\section*{Question}

A Si$_{1-x_0}$Ge$_{x_0}$ well is grown on Si(001), one atomic plane after another. Germanium lowers the energy of the crystal when it sits in the surface plane, so the surface plane carries more germanium than the alloy beneath it.

(a) Find the steady excess of germanium in the surface plane.

(b) Find its largest value over all alloy compositions, and the composition at which it occurs.

(c) Show that the same amount of germanium is missing at the leading interface of a long well.

(d) Compare a Si$_{0.8}$Ge$_{0.2}$ well grown at 550 $^\circ$C with the bound.

\section*{Premises and conventions}

\begin{enumerate}
\item Every atomic plane has the same number $M$ of sites, each filled by Si or Ge. One monolayer (ML) means $M$ atoms. The germanium fraction of a plane is therefore also its germanium content in ML.
\item Each deposited plane brings the germanium fraction $x_0$, with $0<x_0<1$. The substrate is pure Si. No germanium desorbs.
\item After a plane is deposited, it exchanges atoms with the plane directly below it until these two planes are in equilibrium. All deeper planes are frozen.
\item Moving one Ge atom from the second plane to the surface plane, in exchange for one Si atom, changes the energy by $-E_s$. Here $E_s>0$ does not depend on composition. Atoms mix randomly within each plane.
\end{enumerate}

The abbreviations are
\begin{equation}
\varepsilon=\frac{E_s}{k_BT},\qquad K=e^{\varepsilon}>1,\qquad r=\sqrt K=e^{\varepsilon/2}.
\end{equation}

\section*{Solution to (a)}

\textbf{Step 1: exchange equilibrium.} Let $s$ be the germanium fraction of the surface plane and $b$ that of the second plane. Exchange conserves $w=s+b$. With Stirling's formula for large $M$, the free energy, up to a constant at fixed $w$, is
\begin{equation}
\frac{F}{Mk_BT}=-\varepsilon s+s\ln s+(1-s)\ln(1-s)+b\ln b+(1-b)\ln(1-b),\qquad b=w-s .
\end{equation}
Since $db/ds=-1$, the first two derivatives are
\begin{align}
\frac{d}{ds}\frac{F}{Mk_BT}&=\ln\frac{s(1-b)}{(1-s)b}-\varepsilon,\\
\frac{d^2}{ds^2}\frac{F}{Mk_BT}&=\frac1{s(1-s)}+\frac1{b(1-b)}>0 .
\end{align}
For $0<w<2$ the first derivative tends to $-\infty$ at the lower end of the allowed interval of $s$ and to $+\infty$ at the upper end. It rises strictly in between, so it has one zero, and this zero is the minimum of $F$:
\begin{equation}
\frac{s}{1-s}=K\,\frac{b}{1-b}.
\label{eq:eq}
\end{equation}
Solving for $s$ gives
\begin{equation}
s=f(b),\qquad f(b)=\frac{Kb}{1+(K-1)b},\qquad f'(b)=\frac{K}{[1+(K-1)b]^2}>0 .
\label{eq:f}
\end{equation}

\textbf{Step 2: growth of the well.} Number the planes so that $n=0$ is the last substrate plane and $n=1,2,\dots$ are the planes of the well. Let $s_n$ be the surface fraction after plane $n$ has been deposited and has exchanged. Let $b_{n-1}$ be the fraction then left in plane $n-1$, which is frozen from the next deposition onwards. Before the exchange the two planes hold $x_0$ and $s_{n-1}$, hence
\begin{equation}
s_n+b_{n-1}=s_{n-1}+x_0,\qquad s_n=f(b_{n-1}),\qquad s_0=0 .
\label{eq:rec}
\end{equation}
The function $f(b)+b$ rises strictly from 0 at $b=0$ to 2 at $b=1$, so \eqref{eq:rec} determines $b_{n-1}$ and $s_n$ uniquely.

\textbf{Step 3: approach to the steady state.} Suppose $s_{n-1}<f(x_0)$. This is true for $n=1$, because $s_0=0$. Then
\begin{equation}
f(b_{n-1})+b_{n-1}=s_{n-1}+x_0<f(x_0)+x_0 ,
\end{equation}
and since $f(b)+b$ is increasing, $b_{n-1}<x_0$. Two consequences follow:
\begin{equation}
s_n=f(b_{n-1})<f(x_0),\qquad s_n-s_{n-1}=x_0-b_{n-1}>0 .
\label{eq:mono}
\end{equation}
The first carries the assumption over to the next plane, so both hold for every $n\ge1$. The sequence $s_n$ increases and is bounded, so it converges and its increments tend to zero. By \eqref{eq:mono}, $b_{n-1}\to x_0$. By continuity of $f$, the surface fraction tends to
\begin{equation}
x_s=f(x_0)=\frac{Kx_0}{1+(K-1)x_0}.
\label{eq:xs}
\end{equation}

\textbf{Step 4: steady excess.} Subtracting $x_0$ from \eqref{eq:xs} gives
\begin{equation}
\boxed{\;x_s-x_0=\frac{(K-1)\,x_0(1-x_0)}{1+(K-1)x_0}\;}
\label{eq:excess}
\end{equation}
in ML.

\section*{Solution to (b)}

The excess \eqref{eq:excess} vanishes at $x_0=0$ and at $x_0=1$. Its maximum between these ends follows from completing a square. Put $K=r^2$ and subtract the excess from the trial value $(r-1)/(r+1)$:
\begin{equation}
\frac{r-1}{r+1}-(x_s-x_0)
=\frac{r-1}{r+1}\;
\frac{1+(r^2-1)x_0-(r+1)^2x_0(1-x_0)}{1+(r^2-1)x_0}.
\end{equation}
In the numerator of the second factor, the coefficient of $x_0$ is
\begin{equation}
(r^2-1)-(r+1)^2=-2(r+1),
\end{equation}
and that of $x_0^2$ is $(r+1)^2$. The numerator is therefore a perfect square:
\begin{equation}
\frac{r-1}{r+1}-(x_s-x_0)
=\frac{r-1}{r+1}\;\frac{[1-(1+r)x_0]^2}{1+(r^2-1)x_0}\;\ge 0 .
\label{eq:gap}
\end{equation}
The inequality holds because $r>1$. Equality requires $(1+r)x_0=1$. Finally, multiplying numerator and denominator by $e^{-\varepsilon/4}$ gives
\begin{equation}
\frac{r-1}{r+1}=\frac{e^{\varepsilon/4}-e^{-\varepsilon/4}}{e^{\varepsilon/4}+e^{-\varepsilon/4}}=\tanh\frac{\varepsilon}{4}.
\end{equation}
The result is
\begin{equation}
\boxed{\;x_s-x_0\le\tanh\frac{E_s}{4k_BT}\ \text{ML},\qquad
\text{with equality at }\ x_0^{*}=\frac{1}{1+e^{E_s/2k_BT}}\;}
\label{eq:bound}
\end{equation}
At this composition \eqref{eq:xs} gives $x_s=r/(1+r)=1-x_0^{*}$. The surface and the alloy then have mirrored compositions.

\textbf{Incomplete exchange.} Let premise 3 be relaxed, so that the exchange stops before equilibrium. In a steady state the surface content no longer changes, and conservation still requires the buried fraction to be $x_0$. Let the steady ratio
\begin{equation}
R=\frac{x_s(1-x_0)}{(1-x_s)x_0}
\end{equation}
lie in $1\le R\le K$. Equations \eqref{eq:xs} to \eqref{eq:gap} then hold with $R$ in place of $K$, and
\begin{equation}
x_s-x_0\le\tanh\frac{\ln R}{4}\le\tanh\frac{\ln K}{4}=\tanh\frac{E_s}{4k_BT}.
\end{equation}
The bound \eqref{eq:bound} thus covers this case too.

\section*{Solution to (c)}

The nominal profile has no germanium in plane 0 and the fraction $x_0$ in planes $1,2,\dots$. After $N$ planes have been deposited, define the deficit of the buried planes as nominal minus actual content:
\begin{equation}
D_N=-b_0+\sum_{n=1}^{N-1}(x_0-b_n).
\label{eq:D}
\end{equation}
The term $-b_0$ credits the germanium that has entered the last substrate plane. Summing the conservation law in \eqref{eq:rec} from plane 1 to plane $N$ gives
\begin{equation}
s_N+\sum_{n=0}^{N-1}b_n=Nx_0 .
\end{equation}
Inserting this sum into \eqref{eq:D} yields
\begin{equation}
D_N=(N-1)x_0-(Nx_0-s_N)=s_N-x_0 .
\label{eq:DN}
\end{equation}
The germanium missing below the surface equals the excess in the surface plane at every stage of growth. By Step 3, $s_N$ increases towards $x_s$, so
\begin{equation}
\boxed{\;D_N<x_s-x_0\le\tanh\frac{E_s}{4k_BT},\qquad \lim_{N\to\infty}D_N=x_s-x_0\;}
\end{equation}
Because $b_n\to x_0$, the terms of \eqref{eq:D} tend to zero away from the substrate, and their sum converges. The deficit therefore belongs to the leading interface and does not grow in proportion to the well thickness.

\section*{Solution to (d)}

The well has $x_0=0.2$ and $N=12$ planes, and it is grown at $T=(550+273.15)\ \text{K}=823.15$ K. The segregation energy is an assumed model parameter, $E_s=0.25$ eV. The values below are results of this model.

The parameters of the exchange are
\begin{equation}
\varepsilon=\frac{E_s}{k_BT}=3.52,\qquad K=e^{\varepsilon}=33.9.
\end{equation}
The bound and the composition at which it is reached are
\begin{equation}
\tanh\frac{\varepsilon}{4}=0.707\ \text{ML},\qquad x_0^{*}=\frac1{1+e^{\varepsilon/2}}=0.147.
\end{equation}
For the well itself, \eqref{eq:xs} and \eqref{eq:excess} give
\begin{equation}
x_s=0.895,\qquad x_s-x_0=0.695\ \text{ML}.
\end{equation}
The well is richer in germanium than $x_0^{*}$, and its steady excess lies below the bound. The difference from \eqref{eq:gap} is
\begin{equation}
\tanh\frac{\varepsilon}{4}\;\frac{[1-(1+r)x_0]^2}{1+(K-1)x_0}=0.0124\ \text{ML},
\end{equation}
so the steady excess amounts to 98.2 \% of the bound.

The steady excess $x_s-x_0$ is plotted against the alloy composition $x_0$ for $E_s=0.25$ eV and a growth temperature of 550 $^\circ$C. It rises steeply from pure silicon, touches the bound at $x_0^{*}$ and falls more gradually towards pure germanium. The point for the well lies just beyond the maximum, where the curve is still close to the bound.

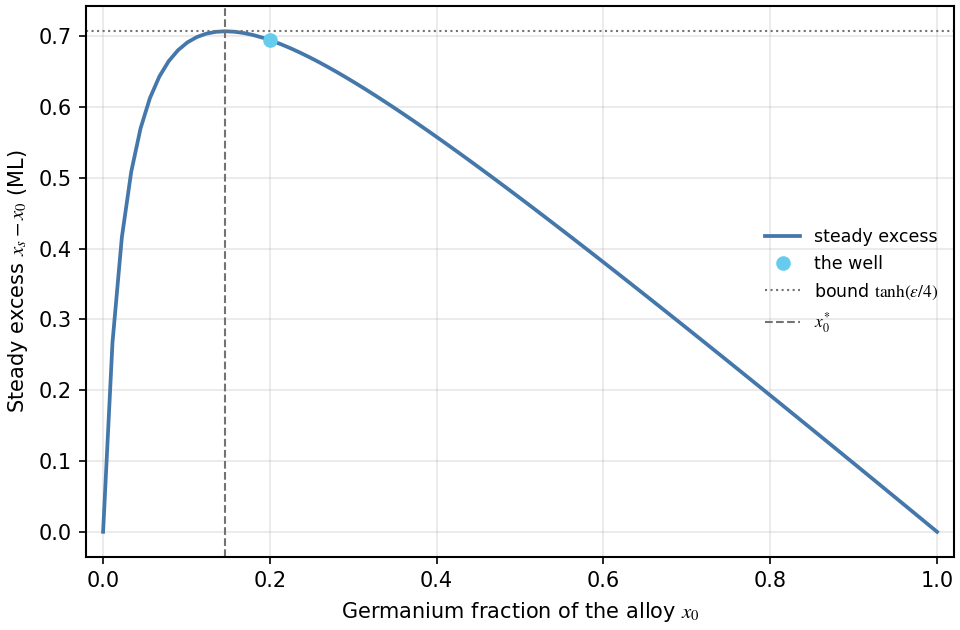

Solving \eqref{eq:rec} plane by plane for the 12 planes and summing \eqref{eq:D} gives
\begin{equation}
D_N=0.694\ \text{ML}.
\end{equation}
This agrees with the steady excess to within one part in a thousand. The deposited germanium is $Nx_0=2.4$ ML. At the end of well growth, the deficit at the leading interface is therefore 28.9 \% of the germanium deposited, and this amount is held as excess in the surface plane.